\section*{Capillary levelling of a doped glass film: one ripple, two amplitudes}

A ripple on a fluid glass film stores surface energy, which viscous flow dissipates. We find the decay rate from a model with one lateral mode and two functions across the film, and then extend it to any small periodic profile. At each prompt, write down your prediction before reading on.

\subsection*{Premises}

The glass rests on a flat, rigid silicon substrate at $z=0$. Its free surface lies at
\begin{equation}
h(x,t)=H+a(t)\cos qx ,
\end{equation}
where $H$ is the mean thickness and $q=2\pi/\lambda$ is the wavenumber. We work to first order in $a$, with $|a|\ll H$ and $q|a|\ll 1$.

The glass is an incompressible Newtonian liquid. Its temperature and dopant content are uniform and constant, and so are its viscosity $\eta$ and surface tension $g$. The model omits inertia, gravity and long-range forces between the two interfaces. The glass does not slip on the substrate, evaporate, or grow by reaction with the silicon. The gas above exerts no shear, and its constant pressure is the zero of the pressure $p$.

The velocity $(u,w)$ along $(x,z)$ then obeys the Stokes equations
\begin{equation}\label{eq:stokes}
\partial_x p=\eta\nabla^2u,\qquad \partial_z p=\eta\nabla^2w,\qquad \partial_xu+\partial_zw=0 .
\end{equation}

\textbf{Predict.} Does surface tension push a crest down or pull it up?

At a crest $\partial_x^2h$ is negative. With tensile stress counted positive, the Young--Laplace law gives a normal stress $g\,\partial_x^2h$, so the crest is pushed down. The surface also carries no shear and moves with the liquid:
\begin{equation}\label{eq:surface}
\sigma_{xz}=0,\qquad \sigma_{zz}=-gq^2a\cos qx,\qquad \partial_th=w .
\end{equation}
Here $\sigma_{xz}=\eta(\partial_zu+\partial_xw)$ and $\sigma_{zz}=-p+2\eta\,\partial_zw$. Because the flow is itself of first order in $a$, we may impose these conditions at $z=H$.

\subsection*{Two functions across the film}

Put $s=qz$ and $k=qH$, and let primes denote derivatives with respect to $s$. The fields
\begin{equation}
u=f'(s)\sin qx,\qquad w=-f(s)\cos qx,\qquad p=-\eta q\,(f'''-f')\cos qx
\end{equation}
satisfy the first and third of Eqs.~\eqref{eq:stokes} for any $f$. The second requires
\begin{equation}
f''''-2f''+f=0 ,
\end{equation}
whose four independent solutions are $\cosh s$, $\sinh s$, $s\cosh s$ and $s\sinh s$.

\textbf{Predict.} How many free amplitudes survive the conditions at the substrate?

Two survive. No penetration means $f(0)=0$, which removes $\cosh s$. No slip means $f'(0)=0$, which ties $\sinh s$ to $s\cosh s$. Hence
\begin{equation}\label{eq:basis}
f(s)=A\,s\sinh s+B\,(s\cosh s-\sinh s),
\end{equation}
where $A$ and $B$ are velocities. The stresses are
\begin{equation}
\sigma_{xz}=\eta q\,(f''+f)\sin qx,\qquad \sigma_{zz}=\eta q\,(f'''-3f')\cos qx ,
\end{equation}
and differentiating Eq.~\eqref{eq:basis} gives
\begin{equation}
\begin{aligned}
f''+f&=2\left[A(\cosh s+s\sinh s)+Bs\cosh s\right],\\
f'''-3f'&=2\left[-As\cosh s+B(\cosh s-s\sinh s)\right].
\end{aligned}
\end{equation}
Write $C=\cosh k$, $S=\sinh k$ and $U=gqa/(2\eta)$. The two stress conditions in Eq.~\eqref{eq:surface} become
\begin{equation}\label{eq:matrix}
\begin{pmatrix} C+kS & kC\\ -kC & C-kS \end{pmatrix}
\begin{pmatrix} A\\ B \end{pmatrix}
=\begin{pmatrix} 0\\ -U \end{pmatrix}.
\end{equation}

\textbf{Predict.} Could we shrink the model further by setting $A$ or $B$ to zero?

We could not. Both entries of the first row are positive for $k>0$, so if one amplitude vanishes the other does too, and the second row fails for $a\neq0$.

\subsection*{The closed solution}

Since $C^2-S^2=1$, the determinant is $C^2-k^2S^2+k^2C^2=C^2+k^2$. It is positive, so the solution is unique:
\begin{equation}\label{eq:amps}
A=\frac{kC}{C^2+k^2}\,U,\qquad B=-\frac{C+kS}{C^2+k^2}\,U .
\end{equation}

\textbf{Predict.} The last surface condition reads $da/dt=-f(k)$. What time dependence follows, and can any ripple grow?

Inserting the amplitudes gives
\begin{equation}
f(k)=U\,\frac{k^2CS-(C+kS)(kC-S)}{C^2+k^2}=U\,\frac{SC-k}{C^2+k^2}.
\end{equation}
As $U$ is proportional to $a$, the amplitude follows $a(t)=a(0)e^{-\Gamma t}$, with
\begin{equation}\label{eq:rate}
\Gamma(q)=\frac{gq}{2\eta}\,\frac{\sinh(qH)\cosh(qH)-qH}{\cosh^2(qH)+(qH)^2}.
\end{equation}
The numerator is $(\sinh 2k-2k)/2$, which is positive for $k>0$, so every ripple decays. For $k\to\infty$ the second fraction tends to one, and the rate approaches $gq/(2\eta)$ whatever the thickness.

\subsection*{Wavelength far above thickness}

\textbf{Predict.} Which powers of $H$ and $q$ remain when $k\ll1$?

The two functions in Eq.~\eqref{eq:basis} reduce to $s^2$ and $s^3/3$, while $A\simeq kU$ and $B\simeq-U$. Thus $f\simeq U(ks^2-s^3/3)$, and
\begin{equation}
p\simeq gq^2a\cos qx,\qquad u\simeq\frac{gq^3a}{\eta}\,z\left(H-\frac{z}{2}\right)\sin qx .
\end{equation}
At this order the pressure is uniform across the film, and the velocity is a half parabola directed from crest to trough. The volume flux per unit width is
\begin{equation}
Q=\int_0^H u\,dz\simeq\frac{gq^3aH^3}{3\eta}\sin qx .
\end{equation}
Volume conservation, $\partial_th=-\partial_xQ$, gives the thin-film rate
\begin{equation}\label{eq:thin}
\Gamma_0=\frac{gH^3q^4}{3\eta}.
\end{equation}
Two powers of $q$ come from the curvature, one from the pressure gradient and one from the divergence of the flux. Two powers of $H$ come from the velocity and one from the depth that carries it.

\textbf{Predict.} At small but finite $k$, is $\Gamma_0$ too high or too low?

It is too high. The expansions $SC-k=\frac{2}{3}k^3(1+\frac{1}{5}k^2+\dots)$ and $C^2+k^2=1+2k^2+\dots$ give
\begin{equation}\label{eq:ratio}
R\equiv\frac{\Gamma}{\Gamma_0}=\frac{3(SC-k)}{2k^3(C^2+k^2)}=1-\frac{9}{5}k^2+O(k^4).
\end{equation}
The closed form takes the value $R=0.95$ at $k=0.171$, where the wavelength is 36.7 times the thickness.

\subsection*{The model with numbers}

Take a model doped glass with an assumed viscosity of 1 MPa\,s and an assumed surface tension of 0.3 N/m. The resulting speeds and times are those of this model. Let $H$ be 500 nm, $\lambda$ be 20 $\mu$m and the initial amplitude be 20 nm.

Then $k=0.157$ and the determinant in Eq.~\eqref{eq:matrix} is 1.050. Initially $U=56.5$ nm/min, so Eq.~\eqref{eq:amps} gives $A=8.57$ nm/min and $B=-55.9$ nm/min. By Eq.~\eqref{eq:basis} the crest sinks at $f(k)=0.140$ nm/min. Dividing the amplitude by this speed gives a decay time of 143 min, against 137 min from Eq.~\eqref{eq:thin}.

Equations~\eqref{eq:rate}, \eqref{eq:thin} and \eqref{eq:ratio} give the following values for this film.

\begin{center}
\begin{tabular}{ccccc}
$\lambda$ ($\mu$m) & $k$ & $1/\Gamma$ (min) & $1/\Gamma_0$ (min) & $R$\\
\hline
2 & 1.57 & 0.0737 & 0.0137 & 0.186\\
5 & 0.628 & 0.911 & 0.535 & 0.587\\
10 & 0.314 & 10.1 & 8.55 & 0.849\\
20 & 0.157 & 143 & 137 & 0.958\\
30 & 0.105 & 707 & 693 & 0.981
\end{tabular}
\end{center}

Down the table, $R$ rises towards one.

The full decay time $1/\Gamma$ steepens from a slope of one to a slope of four when plotted against $\lambda$ on logarithmic axes, here for $H=500$ nm, $\eta=1$ MPa\,s and $g=0.3$ N/m. It follows the thick-film limit $2\eta/(gq)$ at short wavelengths and the thin-film time $1/\Gamma_0$ at long ones, and lies above both in between. The vertical line marks $\lambda=18.4$ $\mu$m, beyond which $R$ exceeds 0.95.

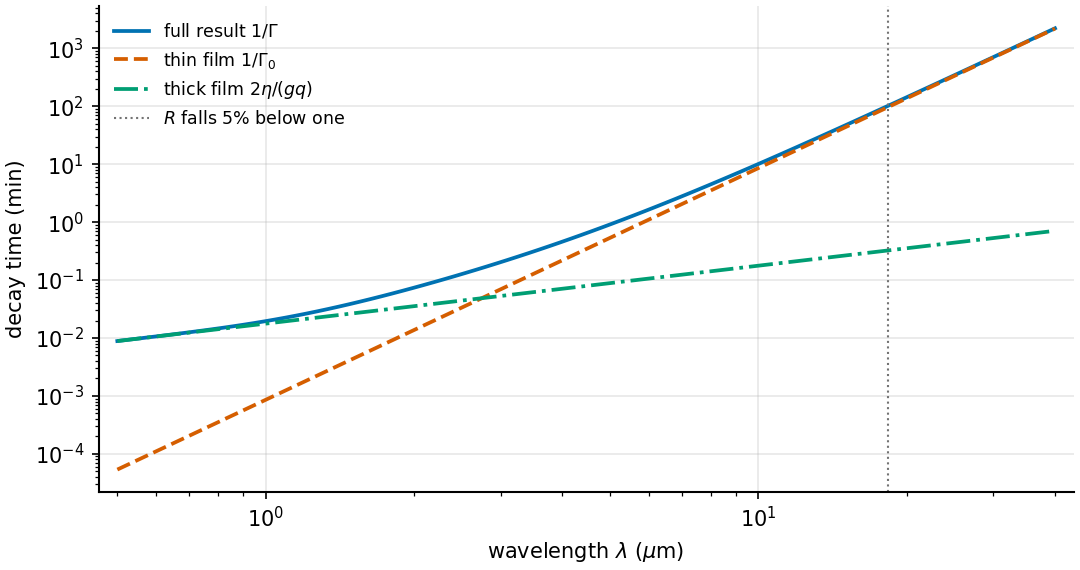

\subsection*{Comparison with the general statement}

\textbf{Predict.} Does an arbitrary small periodic profile need more than two amplitudes per wave vector?

It does not. The equations are linear and invariant under translations and rotations in the substrate plane, so Fourier components evolve independently, and for each we may align $x$ with its wave vector $\mathbf q$. A velocity $v$ along the crests would obey $v''=v$ with $v(0)=0$ and $v'(k)=0$, which forces $v=0$. Equation~\eqref{eq:basis} contains every remaining solution allowed at the substrate, so the two-amplitude model involves no truncation. Under the stated premises, with $\mathbf r$ the position in the plane,
\begin{equation}
h(\mathbf r,t)=H+\sum_{\mathbf q\neq0}a_{\mathbf q}(0)\,e^{-\Gamma(|\mathbf q|)t}\,e^{i\mathbf q\cdot\mathbf r},
\end{equation}
where $a_{\mathbf q}(0)$ are the initial Fourier coefficients and $\Gamma$ is the rate in Eq.~\eqref{eq:rate}.

\textbf{Predict.} Add a second ripple of half the wavelength to the worked example. How much faster does it decay?

The thin-film law gives a factor of 16, and the full rate gives 14.2. After an anneal of 60 min, the longer ripple retains 65.7\% of its amplitude and the shorter one 0.26\%. Dopant content enters the rates through the common factor $g/\eta$: a change of composition that halves $\eta$ at fixed $g$ and $H$ halves every decay time and leaves their ratios unchanged.